Early extraction of chloride from ground moulding compound: limits and scaling

Problem

Epoxy moulding compound is ground to spheres of radius a = 50 μm and held in water at 121 °C. Find the fraction F(t) of its mobile chloride that has entered the water after a time t. Give the small and large limits of each governing parameter with their leading corrections, locate the crossovers, and evaluate F at t = 20 h.

Premises

The spheres are identical and water-saturated from t = 0. They do not swell, and no reaction frees further chloride. The chloride moves with its counter-ions as a neutral salt, with a constant diffusivity D. Its concentration c, per volume of compound, starts at the uniform value c₀.

The bath is kept liquid under pressure, is well stirred and starts free of chloride. Its volume is V_b and its concentration c_b; the particles have total volume V_p. At equilibrium c = Kc_b, with a constant partition coefficient K. The outward flux through a particle surface is k(c − Kc_b), with a constant transfer coefficient k.

The following values are assumed for a model compound at this temperature, and all numerical results belong to that model:

D = 1.0 × 10⁻¹⁵ m²/s, k = 1.0 × 10⁻⁸ m/s, K = 0.2, V_b/V_p = 20, c₀ = 40 g/m³.

Part 1. Dimensional analysis

With r the distance from the centre of a sphere, Fick's law, the surface condition and the chloride balance read

∂c/∂t = (D/r²) ∂/∂r (r² ∂c/∂r),
−D ∂c/∂r = k(c − Kc_b) at r = a,
V_b c_b = V_p c₀F.

The problem is linear, so c₀ drops out of F. The four quantities t, a, D and k contain two dimensions, length and time, and form two groups. The balance gives Kc_b/c₀ = FKV_p/V_b, so K and the volume ratio enter as one further group:

τ = Dt/a², B = ka/D, β = V_b/(KV_p). (1)

Here τ is the reduced time, B the Biot number and β the capacity of the bath relative to that of the particles. With x = r/a and u = c/c₀,

∂u/∂τ = x⁻² ∂/∂x (x² ∂u/∂x), u = 1 at τ = 0,
−∂u/∂x = B(u − F/β) and dF/dτ = −3 ∂u/∂x at x = 1. (2)

The factor 3 comes from the surface-to-volume ratio 3/a. In the model a²/D = 694 h, B = 500 and β = 100, and the stated extraction time corresponds to τ = 0.0288.

Part 2. One transform for all regimes

Take the Laplace transform in τ, with variable s and q = √s, and let Φ be the transform of F. The transform of u that is regular at the centre is

U = 1/s − A sinh(qx)/(x sinh q).

At x = 1 it gives U = 1/s − A and −∂U/∂x = Ag, where

g = q coth q − 1.

The two surface relations in (2) become sΦ = 3Ag and Ag = B(1/s − A − Φ/β). Eliminating A gives

1/(sΦ) = s/(3g) + s/(3B) + 1/β. (3)

Internal diffusion, surface transfer and bath capacity each contribute one term. Powers of q are inverted with the pair

q⁻ʲ ↔ τ^(j/2 − 1)/Γ(j/2), j > 0.

Part 3. Small τ in the ideal bath

Let B → ∞ and β → ∞, so that the surface concentration is zero. Call the extracted fraction in this limit F₀. Equation (3) gives

Φ₀ = 3g/s² = 3 coth q/q³ − 3/q⁴.

Expand coth q = 1 + 2 Σ exp(−2nq); all sums run over n = 1, 2, 3, … The standard pair

exp(−2nq)/q³ ↔ 2√τ ierfc(n/√τ)

contains ierfc z = exp(−z²)/√π − z erfc z, the integral of erfc from z to infinity. Inversion term by term gives

F₀ = 6√(τ/π) − 3τ + Δ, Δ = 12√τ Σ ierfc(n/√τ). (4)

The short-time law is therefore

F_S = 6√(Dt/(πa²)) − 3Dt/a². (5)

Its first term is the surface-to-volume ratio 3/a times the depth 2√(Dt/π). Its second term comes from the −1 in g, which arose from differentiating the factor 1/x. It is the curvature correction.

To bound Δ, start from erfc z < exp(−z²)/(z√π) for z > 0. Integration gives ierfc z < exp(−z²)/(2√π z²). In both inequalities the ratio of the two sides tends to 1 at large z. Hence Δ ≈ (6/√π) τ^(3/2) exp(−1/τ) as τ → 0. With exp(−n²/τ) ≤ exp(−1/τ) and Σ 1/n² = π²/6,

0 < Δ < (πτ)^(3/2) exp(−1/τ). (6)

Thus Δ vanishes faster than any power of τ, and the expansion in powers of √τ stops after two terms.

Put ξ = √(πτ). Then F_S = 6√(τ/π)(1 − ξ/2), and the curvature term reaches one tenth of the first term at τ = 1/(25π). Equation (5) is a quadratic in √τ. Its root on the rising branch is

τ = [1 − √(1 − πF_S/3)]²/π. (7)

Half extraction occurs at τ = 0.0305, or t = 21.2 h in the model. F_S has a maximum of 3/π at τ = 1/π and then falls, so (5) cannot describe the approach to complete extraction.

Part 4. Large τ and the crossover in time

The partial-fraction expansion of the hyperbolic cotangent is g = 2 Σ s/(s + n²π²). It turns Φ₀ into 6 Σ 1/[s(s + n²π²)], whose inverse is

F₀ = 1 − (6/π²) Σ n⁻² exp(−n²π²τ). (8)

At large τ the slowest mode dominates:

F_L = 1 − (6/π²) exp(−π²τ). (9)

The leading correction multiplies the remaining fraction 1 − F_L by 1 + (1/4) exp(−3π²τ). By (9), nine tenths of the chloride is extracted at τ = 0.183, or t = 127 h.

The terms omitted from (4) and from (8) have fixed signs, so F_S < F₀ < F_L. The error F₀ − F_S grows with τ and carries the factor exp(−1/τ). The error F_L − F₀ falls with τ and carries the factor exp(−4π²τ). Equating the exponents places the crossover near τ = 1/(2π). Equating the full errors numerically gives

τ× = 0.157, where F₀ = 0.871.

Using F_S below τ× and F_L above it gives F₀ with an absolute error of at most 3.0 × 10⁻⁴. For the model the forms compare as follows.

Against the full ideal-bath fraction F₀ (B → ∞, β → ∞), plotted over τ on logarithmic axes, F_S holds up to τ× = 0.157 and F_L beyond it, while the first term 6√(τ/π) alone is already too high at the stated τ = 0.0288. Outside their ranges F_S passes through its maximum and falls, and F_L levels off at early times instead of vanishing. The table gives the values at four times.

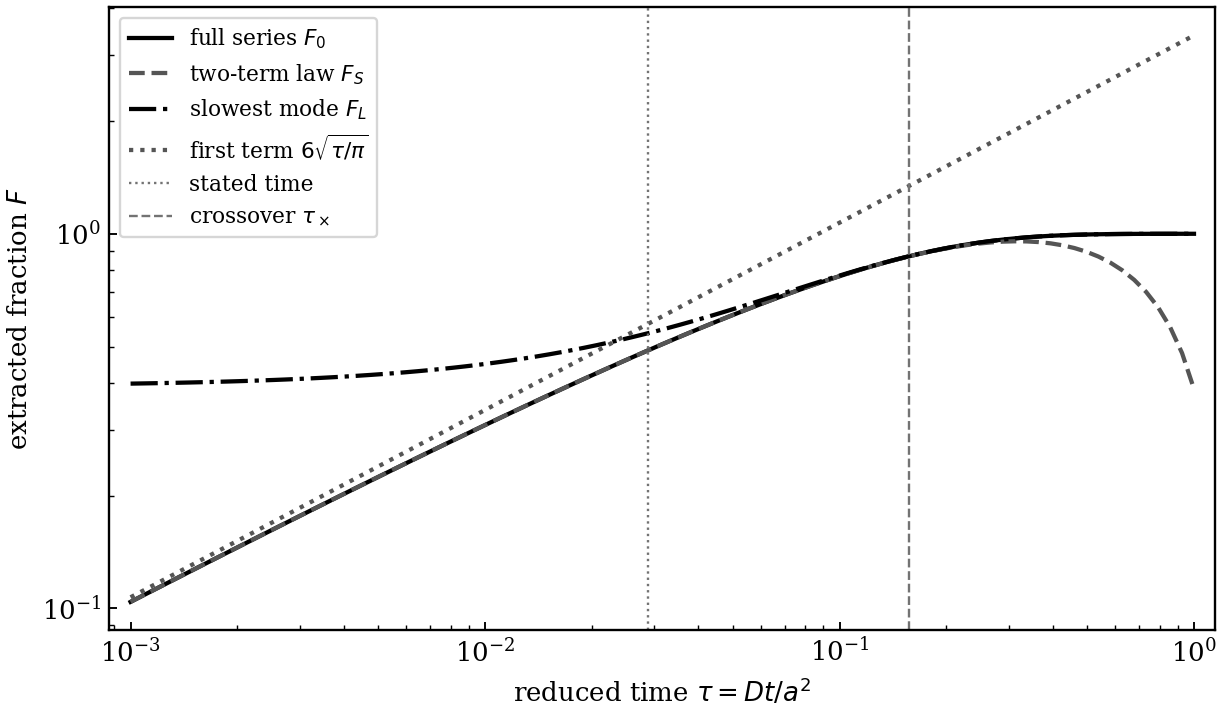

t in h | τ | 6√(τ/π) | F_S | F_L | F₀
1 | 0.00144 | 0.1285 | 0.1241 | 0.4007 | 0.1241
20 | 0.0288 | 0.5745 | 0.4881 | 0.5425 | 0.4881
100 | 0.144 | 1.2846 | 0.8526 | 0.8532 | 0.8527
300 | 0.432 | 2.2249 | 0.9289 | 0.9914 | 0.9914

Part 5. Scaling with radius and temperature

In the ideal bath F₀ is a function of τ, so the time to reach a given fraction scales as a²/D. At fixed time the crossover radius is a× = √(Dt/τ×), which is 21.4 μm at 20 h. For a ≫ a× the fraction falls as 1/a, with the relative correction −√(πDt)/(2a). For a ≪ a× the remaining fraction is (6/π²) exp(−π²Dt/a²).

Between the square-root limit and τ×, differentiation of (5) gives the local exponent

m = d ln F_S/d ln τ = (1 − ξ)/(2 − ξ) = 1/2 − ξ/4 + …

Locally F_S varies as (Dt)^m and as a^(−2m). If D is proportional to exp(−E/RT), with molar activation energy E, gas constant R and absolute temperature T, the apparent activation energy of F_S at fixed time is mE. It tends to E/2 as τ → 0.

In the setting m = 0.411. Doubling the radius multiplies F_S by 0.544, compared with 1/2 from the first term alone. A diffusivity inferred from the first term alone, D_app = πa²F_S²/(36t), obeys D_app/D = (1 − ξ/2)² = 0.722.

Part 6. Small and large Biot number

For β → ∞ and finite B, equation (3) gives Φ = 3Bg/[s²(g + B)].

Earliest times. When τ ≪ 1 and τ ≪ 1/B², the relevant q exceeds both 1 and B by far. Then Φ = 3B/q⁴ − 3B²/q⁵ + …, and

F = 3Bτ [1 − (4/3)B√(τ/π) + …]. (10)

Extraction starts linearly, as 3kt/a. For B ≫ 1 this line meets the square-root law at τ = 4/(πB²). The corresponding time, 4D/(πk²), is independent of the radius.

Large B. When B√τ ≫ 1 and B ≫ 1, expand in g/B:

Φ = Φ₀ − 3g²/(Bs²) + …

For τ ≪ 1 put g² = q² − 2q + 1. This drops terms in exp(−2nq), which invert to terms with the factor exp(−n²/τ), as in (4). The result is

F = F_S − δ_B, δ_B = (3/B)[1 − 4√(τ/π) + τ]. (11)

To leading order the surface resistance lowers F by the constant 3/B. This offset equals the curvature term 3τ at τ = 1/B, that is at t = a/k.

Small B. When B ≪ 1, extraction takes place on the scale τ ~ 1/B, so the relevant s is small. From g = s/3 − s²/45 + … follows s/(3g) = 1 + s/15 + …, and (3) becomes 1/(sΦ) ≈ 1 + s[1/(3B) + 1/15]. Therefore

F ≈ 1 − exp(−λ²τ), λ² = 3B(1 − B/5 + …). (12)

The leading time constant is a/(3k), proportional to the radius and independent of D.

Crossover in B. For any B the slowest decay comes from the pole s = −λ² at which g + B = 0, that is from the first positive root of

1 − λ cot λ = B.

For large B put λ = π − ε. The left side is π/ε to leading order, so ε = π/B and λ² = π²(1 − 2/B + …). The limiting rates 3B and π² meet at B = π²/3. In the model this corresponds to a radius π²D/(3k) = 0.329 μm. The given particles are larger and lie on the diffusion-controlled side.

Part 7. Small and large bath

As s → 0, the right side of (3) tends to 1 + 1/β. The final-value theorem gives, for any B > 0,

F(∞) = β/(1 + β). (13)

This is 1 − 1/β + … for a large bath and β − β² + … for a small one. The crossover lies at β = 1, where half the chloride stays in the particles. In the model F(∞) = 0.9901.

Large β. Let B → ∞ and expand (3) in 1/β:

Φ = Φ₀ − 9g²/(βs³) + …

With g² = q² − 2q + 1 for τ ≪ 1,

F = F_S − δ_β, δ_β = (9/β)[τ − 8τ^(3/2)/(3√π) + τ²/2]. (14)

The square-root term is unchanged, while the term linear in t becomes −3(1 + 3/β)τ. Accumulation in the bath and curvature thus enter with the same power of time, and they contribute equally at β = 3.

Small β. For β ≪ 1 and B → ∞, the bath approaches equilibrium while q is still of order 1/β, so g ≈ q. Then Φ ≈ 3/[q²(q + 3/β)]. The standard pair b/[q²(q + b)] ↔ 1 − exp(b²τ) erfc(b√τ), with b = 3/β, gives

F ≈ β[1 − exp(z²) erfc z], z = 3√τ/β. (15)

For z ≪ 1 this is 6√(τ/π) − 9τ/β. For z ≫ 1, with τ still small, it is β[1 − β/(3√(πτ))]. The square-root law meets the plateau β at τ = πβ²/36, when the depleted layer is still thin compared with the radius.

Part 8. Range of the two-term law and result for the setting

Under the stated premises, both terms of (5) dominate the corrections derived above when

1/B ≪ τ, τ is below τ×, and β ≫ 3.

The model passes through its crossovers in this order:

Linear growth gives way to the square root at 4D/(πk²) = 12.7 s.
The curvature term equals the surface offset 3/B at a/k = 1.39 h.
The curvature term is one tenth of the first term at a²/(25πD) = 8.84 h.
The single mode takes over at τ×a²/D = 109 h.

At t = 20 h the diffusion length is √(Dt) = 8.49 μm, and (5) gives

F_S = 0.5745 − 0.0864 = 0.4881.

By (6), the remainder Δ is below 2.3 × 10⁻¹⁷. The surface and bath terms add in (3), so their first-order corrections add as well. Equations (11) and (14) give δ_B = 0.0039 and δ_β = 0.0020, each less than one tenth of the curvature term. Hence

F ≈ F_S − δ_B − δ_β = 0.4822.

Numerical inversion of the full transform (3) gives F = 0.4823. The bath then holds c_b = c₀FV_p/V_b = 0.965 g/m³ of chloride, against 1.98 g/m³ at equilibrium.